# Why vibration–translation transfer follows $T^{-1/3}$

Let $P_{10}$ be the probability per collision that a vibrating molecule drops from level 1 to level 0 and gives $\hbar\omega$ to relative motion. The target is

$$P_{10}= A\sqrt{\tfrac{4\pi}{3}}\,\gamma^{1/3}\exp\!\left(-3\gamma^{2/3}+\frac{\hbar\omega}{2kT}+\frac{\varepsilon}{kT}\right),\qquad \gamma=\frac{\pi\omega}{\alpha}\sqrt{\frac{\mu}{2kT}},$$

to leading order for large $\gamma$ at fixed $\hbar\omega/kT$ and $\varepsilon/kT$. Since $\gamma\propto T^{-1/2}$, the term $3\gamma^{2/3}$ varies as $T^{-1/3}$: this is the Landau–Teller law. The other two exponentials are the Schwartz–Slawsky–Herzfeld (SSH) factors. Route 1 gives the whole formula; route 2 obtains its three exponential terms and $A$ by another method.

## The common model

A diatomic molecule meets a structureless partner end-on. Here $r$ is the distance between centres of mass, $\mu$ the reduced mass of the pair, $y$ the bond stretch, and $m_v$ the reduced mass of the oscillator. In the region where energy is exchanged,

$$V=V_0e^{-\alpha(r-\lambda y)}-\varepsilon\simeq V_0e^{-\alpha r}(1+\alpha\lambda y)-\varepsilon .$$

For a homonuclear molecule the near atom moves by $y/2$, so $\lambda=1/2$. The harmonic oscillator supplies $y_{10}^2=\hbar/(2m_v\omega)$.

Let $E$ be the relative kinetic energy before the pair enters the well of depth $\varepsilon$. Flux weighting in one dimension gives the Maxwell weight $e^{-E/kT}\,dE/kT$. Inside the well the approach speed $w$ obeys $\mu w^2/2=E+\varepsilon$.

## Route 1: a classical path and a saddle point

**Step 1. The path.** The unperturbed motion conserves energy:

$$r(t)=r_0+\frac{2}{\alpha}\ln\cosh\frac{\alpha wt}{2},\qquad V_0e^{-\alpha r(t)}=\frac{\mu w^2}{2}\,\mathrm{sech}^2\frac{\alpha wt}{2}.$$

Indeed $\dot r=w\tanh(\alpha wt/2)$, and the kinetic and repulsive energies add to $\mu w^2/2$.

> **Predict:** the oscillator feels a smooth pulse of duration about $1/(\alpha w)$. How should its response at frequency $\omega$ depend on $\omega/(\alpha w)$?

**Step 2. The Fourier component.** Put $b=\alpha w/2$ and $I=\int_{-\infty}^{\infty}\mathrm{sech}^2(bt)\,e^{i\omega t}dt$. Shifting $t$ by $i\pi/b$ leaves $\mathrm{sech}^2$ unchanged and multiplies the integrand by $e^{-\pi\omega/b}$. The strip between the two lines holds one double pole, at $t_0=i\pi/(2b)$, where $\mathrm{sech}^2(bt)=-1/[b^2(t-t_0)^2]+\dots$ without a simple-pole term. Its residue with the phase factor is $-i\omega e^{-\pi\omega/2b}/b^2$. Therefore

$$I\left(1-e^{-\pi\omega/b}\right)=\frac{2\pi\omega}{b^2}e^{-\pi\omega/2b}\quad\Rightarrow\quad I=\frac{\pi\omega}{b^2\sinh(\pi\omega/2b)} .$$

The response is exponentially small in $\omega/(\alpha w)$.

**Step 3. The probability at one speed.** First-order perturbation theory squares the amplitude:

$$P(w)=\left(\frac{\alpha\lambda y_{10}}{\hbar}\right)^2\left(\frac{\mu w^2}{2}I\right)^2=\frac{A}{4\sinh^2(\pi\omega/\alpha w)},\qquad A=\frac{8\pi^2\lambda^2\mu^2\omega}{m_v\hbar\alpha^2}.$$

For $\pi\omega/(\alpha w)\gg1$ this becomes $P(w)=A\,e^{-2\pi\omega/(\alpha w)}$. The factor 2 in the exponent comes from squaring the amplitude.

**Step 4. The thermal average.** Set $x=(E+\varepsilon)/kT=\mu w^2/(2kT)$. Then $2\pi\omega/(\alpha w)=2\gamma/\sqrt x$, and the Maxwell weight is $e^{\varepsilon/kT}e^{-x}dx$. The average is

$$P_{\rm cl}=A\,e^{\varepsilon/kT}\int_{\varepsilon/kT}^{\infty}e^{-\phi(x)}dx,\qquad \phi(x)=x+\frac{2\gamma}{\sqrt x}.$$

> **Predict:** slow collisions are common but ineffective, and fast ones are effective but rare. Where does the compromise lie, and how does it scale with $\gamma$?

Setting $\phi'(x)=1-\gamma x^{-3/2}$ to zero gives $x_*=\gamma^{2/3}$. There

$$\phi(x_*)=\gamma^{2/3}+2\gamma^{2/3}=3\gamma^{2/3},\qquad \phi''(x_*)=\tfrac32\gamma^{-2/3}.$$

With $\varepsilon/kT<x_*$ the minimum lies inside the range. The Gaussian integral about it contributes $\sqrt{2\pi/\phi''(x_*)}=\sqrt{4\pi/3}\,\gamma^{1/3}$, so

$$P_{\rm cl}=A\sqrt{\tfrac{4\pi}{3}}\,\gamma^{1/3}e^{-3\gamma^{2/3}+\varepsilon/kT}.$$

Which collisions contribute most to the thermal average? The plot shows the Boltzmann factor $e^{-x}$, the transition factor $e^{-2\gamma/\sqrt x}$ and their product $e^{-\phi(x)}$ against $x$, with $\gamma$ held at 24.0. One factor falls and the other rises, so the product has its maximum between slow and fast collisions, at $x_*=\gamma^{2/3}=$ 8.32.

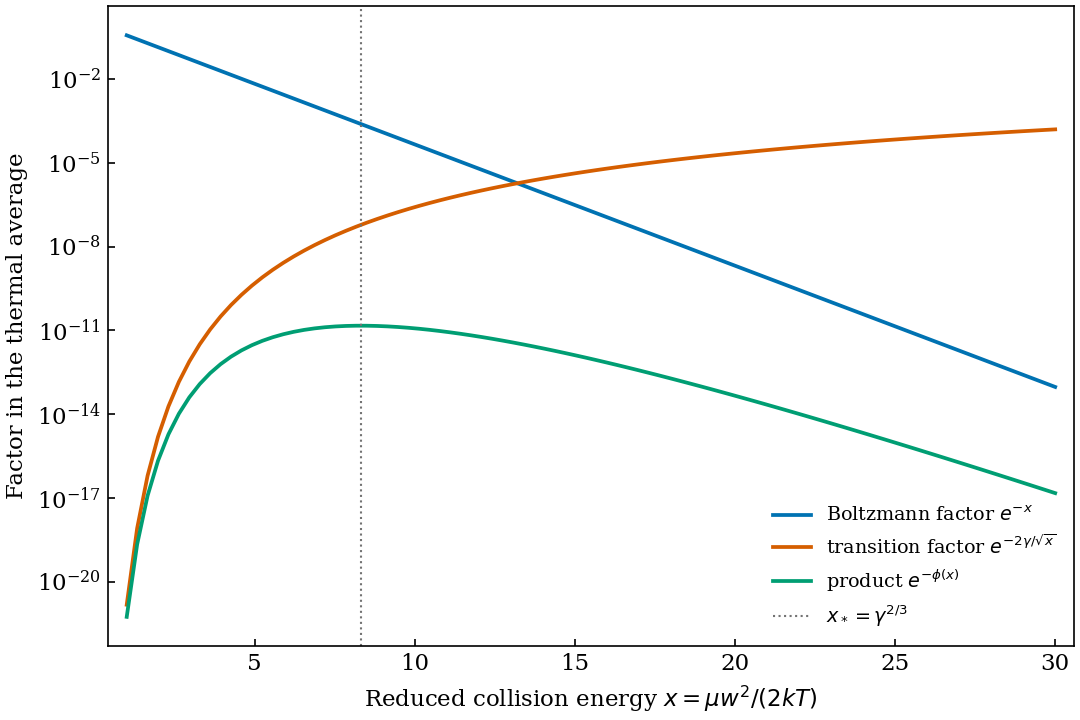

**Step 5. The energy quantum.** The prescribed path gives the same probability for $1\to0$ and $0\to1$.

> **Predict:** detailed balance demands $P_{01}=e^{-\hbar\omega/kT}P_{10}$. If the path result stands for the geometric mean $\sqrt{P_{10}P_{01}}$, which factor belongs to $P_{10}$?

The geometric mean equals $P_{10}e^{-\hbar\omega/2kT}$. Hence $P_{10}=e^{\hbar\omega/2kT}P_{\rm cl}$, which is the target.

## Route 2: quantum waves and two-sided bounds

Now the relative motion is a wave, so the energy it gains enters from the start.

**Step 1. The waves.** With wave number $k_w=\mu w/\hbar$, define

$$q=\frac{2k_w}{\alpha},\qquad z=\frac{2\sqrt{2\mu V_0}}{\hbar\alpha}e^{-\alpha r/2}.$$

The Schrödinger equation for the repulsion becomes $(z\,d/dz)^2\psi=(z^2-q^2)\psi$. Its solution that decays inside the wall is

$$K_{iq}(z)=\int_0^\infty e^{-z\cosh t}\cos(qt)\,dt .$$

To check it, use $(z\partial_z)^2e^{-z\cosh t}=(\partial_t^2+z^2)e^{-z\cosh t}$ and integrate by parts twice; $\partial_t^2$ turns into $-q^2$.

Far from the wall, $K_{iq}\to|\Gamma(iq)|\cos(k_wr+\delta)$, with $|\Gamma(iq)|^2=\pi/(q\sinh\pi q)$. The wave $\psi_q=2K_{iq}/(\sqrt w\,|\Gamma(iq)|)$ therefore has unit incoming flux.

**Step 2. The overlap.** Primes denote the motion after de-excitation. Because $V_0e^{-\alpha r}=\hbar^2\alpha^2z^2/(8\mu)$ and $|dr|=2\,dz/(\alpha z)$, the matrix element of the repulsion between $K_{iq}$ and $K_{iq'}$ is $\hbar^2\alpha J/(4\mu)$, with

$$J=\int_0^\infty zK_{iq}K_{iq'}dz=\int_0^\infty\!\!\int_0^\infty\frac{\cos(qt)\cos(q's)}{(\cosh t+\cosh s)^2}\,dt\,ds .$$

> **Predict:** which change of variables separates this double integral?

Use $a=(t+s)/2$ and $d=(t-s)/2$, for which $\cosh t+\cosh s=2\cosh a\cosh d$. Extending the integral to the whole plane gives a factor $1/4$, and $dt\,ds=2\,da\,dd$. Thus

$$J=\frac18\int_{-\infty}^{\infty}\frac{e^{i(q+q')a}}{\cosh^2a}da\int_{-\infty}^{\infty}\frac{e^{i(q-q')d}}{\cosh^2d}dd .$$

The substitution $v=(1+\tanh a)/2$ turns each factor into a beta function:

$$\int_{-\infty}^{\infty}\frac{e^{2i\sigma a}}{\cosh^2a}da=2\int_0^1v^{i\sigma}(1-v)^{-i\sigma}dv=2\,\Gamma(1+i\sigma)\Gamma(1-i\sigma)=\frac{2\pi\sigma}{\sinh\pi\sigma}.$$

Multiplying the two factors yields

$$J=\frac{\pi^2(q'^2-q^2)}{4(\cosh\pi q'-\cosh\pi q)} .$$

**Step 3. The probability.** An energy-normalised final wave equals $\psi_{q'}/\sqrt{2\pi\hbar}$. Fermi's golden rule then gives $P=|M|^2/\hbar^2$, where $M$ is the coupling matrix element between the two unit-flux waves. Energy conservation, $\mu(w'^2-w^2)/2=\hbar\omega$, fixes $q'^2-q^2=8\mu\omega/(\hbar\alpha^2)$. Inserting the normalisations,

$$P=A\,S,\qquad S=\frac{\sinh\pi q\,\sinh\pi q'}{(\cosh\pi q'-\cosh\pi q)^2},$$

with the same $A$ as before. When $\pi q\gg1$ and $\pi(q'-q)\gg1$, $S=e^{-\pi(q'-q)}$.

> **Predict:** the classical exponent contained one speed $w$. Which speed appears now?

Let $\bar w=(w+w')/2$. Energy conservation reads $w'-w=\hbar\omega/(\mu\bar w)$, so $\pi(q'-q)=2\pi\omega/(\alpha\bar w)$. The mean of the initial and final speeds takes the place of $w$.

**Step 4. The Boltzmann factor.** Put $x=\mu\bar w^2/(2kT)$ and $\theta=\hbar\omega/kT$. Substituting $w=\bar w-\hbar\omega/(2\mu\bar w)$ gives

$$\frac{E+\varepsilon}{kT}=x-\frac{\theta}{2}+\frac{\theta^2}{16x}.$$

Both SSH factors leave the integral:

$$P_{10}=A\,e^{\varepsilon/kT+\theta/2}\,G,\qquad G=\int_{x_0}^\infty e^{-x-2\gamma/\sqrt x-\theta^2/16x}\left(1-\frac{\theta^2}{16x^2}\right)dx,$$

where $x_0=\left(\sqrt{\varepsilon/kT}+\sqrt{\varepsilon/kT+\theta}\right)^2/4$ corresponds to $E=0$. No geometric-mean rule was needed.

**Step 5. Bounds instead of a saddle expansion.** Write $g=\gamma^{2/3}$ and take $g>x_0$ and $3g>1$.

> **Predict:** can you find the smallest value of $x+2\gamma/\sqrt x$ without a derivative?

Split the second term in half. The inequality of arithmetic and geometric means gives

$$\phi(x)=x+\frac{\gamma}{\sqrt x}+\frac{\gamma}{\sqrt x}\ge3\left(x\cdot\frac{\gamma}{\sqrt x}\cdot\frac{\gamma}{\sqrt x}\right)^{1/3}=3g,$$

with equality at $x=g$.

*Upper bound.* For $0<\eta<1$, $e^{-\phi}=e^{-(1-\eta)\phi}e^{-\eta\phi}\le e^{-3(1-\eta)g}e^{-\eta x}$. The remaining factors in $G$ do not exceed 1. Integrating and choosing $\eta=1/(3g)$ gives $G\le3e\,g\,e^{-3g}$.

*Lower bound.* Keep the interval from $g$ to $g+\sqrt g$. There $\phi''\le3/(2g)$, so $\phi\le3g+3/4$. The remaining factors increase with $x$ and are smallest at $x=g$. Hence

$$G\ge\sqrt g\;e^{-3/4-\theta^2/16g}\left(1-\frac{\theta^2}{16g^2}\right)e^{-3g}.$$

At fixed $\theta$ and $\varepsilon/kT$, both bounds give $\ln G=-3\gamma^{2/3}+O(\ln\gamma)$. Therefore

$$\ln P_{10}=\ln A-3\gamma^{2/3}+\frac{\hbar\omega}{2kT}+\frac{\varepsilon}{kT}+O(\ln\gamma).$$

## What each route assumes

**Both routes** assume end-on collisions, a harmonic oscillator, coupling linear in $y$, first-order transitions, a Maxwell distribution, and entry into the well without reflection.

**Route 1** adds:

- a classical path undisturbed by the energy exchange;
- $\pi\omega/(\alpha w)\gg1$ in the contributing collisions;
- a Gaussian expansion about $x_*$, with $\varepsilon/kT<x_*$;
- detailed balance, with the path result identified as a geometric mean.

**Route 2** adds:

- $\pi q\gg1$ and $\pi(q'-q)\gg1$ in the contributing collisions;
- $\gamma^{2/3}>x_0$ and $3\gamma^{2/3}>1$ for the bounds.

It treats the energy gain of the relative motion explicitly and derives $e^{\hbar\omega/2kT}$. Its bounds fix the exponent; the Gaussian integral of route 1 fixes the factor $\sqrt{4\pi/3}\,\gamma^{1/3}$.

## Mass scaling: O₂–H₂ against O₂–O₂

Consider a model process gas at 600 K in which O₂ is the vibrating molecule and either H₂ or another O₂ is the structureless partner. The molecular masses are 32 amu and 2.016 amu. The assumed parameters, equal for both pairs, are a vibrational wavenumber of 1600 cm⁻¹, a repulsion constant $\alpha$ of 5 Å⁻¹ and a well depth $\varepsilon$ of 10 meV. The probabilities below belong to this model.

> **Predict:** $\mu$ enters $\gamma$ under a square root. By what power of $\mu$ does $3\gamma^{2/3}$ change?

The power is $1/3$. Replacing O₂ by H₂ as partner multiplies the exponent by $(\mu_{\rm H}/\mu_{\rm O})^{1/3}=$ 0.491, where the subscripts name the partner.

| Pair | $\mu$ (amu) | $\gamma$ | $3\gamma^{2/3}$ | $P_{10}$, target formula |
|---|---|---|---|---|
| O₂–O₂ | 16 | 24.0 | 24.9 | 8.56 × 10⁻⁷ |
| O₂–H₂ | 1.90 | 8.26 | 12.3 | 0.00274 |

The prefactor works in the opposite direction: $A\propto\mu^2$ and $\gamma^{1/3}\propto\mu^{1/6}$. The ratio of the two probabilities is

$$\frac{P_{10}^{\rm H}}{P_{10}^{\rm O}}=\left(\frac{\mu_{\rm H}}{\mu_{\rm O}}\right)^{13/6}\exp\!\left[3\left(\gamma_{\rm O}^{2/3}-\gamma_{\rm H}^{2/3}\right)\right],$$

which equals 3200. The smaller exponent outweighs the smaller prefactor, and the light partner is the more effective one in this model.

The thermal average of $AS$ from route 2, integrated numerically, tests the target formula. It gives 7.70 × 10⁻⁷ for O₂–O₂ and 0.00217 for O₂–H₂. The main difference from the table comes from the term $\theta^2/(16x)$. Taken at $x=\gamma^{2/3}$, it multiplies the target formula by $e^{-\theta^2/(16\gamma^{2/3})}$ and changes the entries to 7.66 × 10⁻⁷ and 0.00219.

> **Predict:** by what factor must $T$ rise to halve $3\gamma^{2/3}$ for either pair?

The factor is $2^3=8$, because $3\gamma^{2/3}\propto T^{-1/3}$ at fixed $\mu$, $\omega$ and $\alpha$.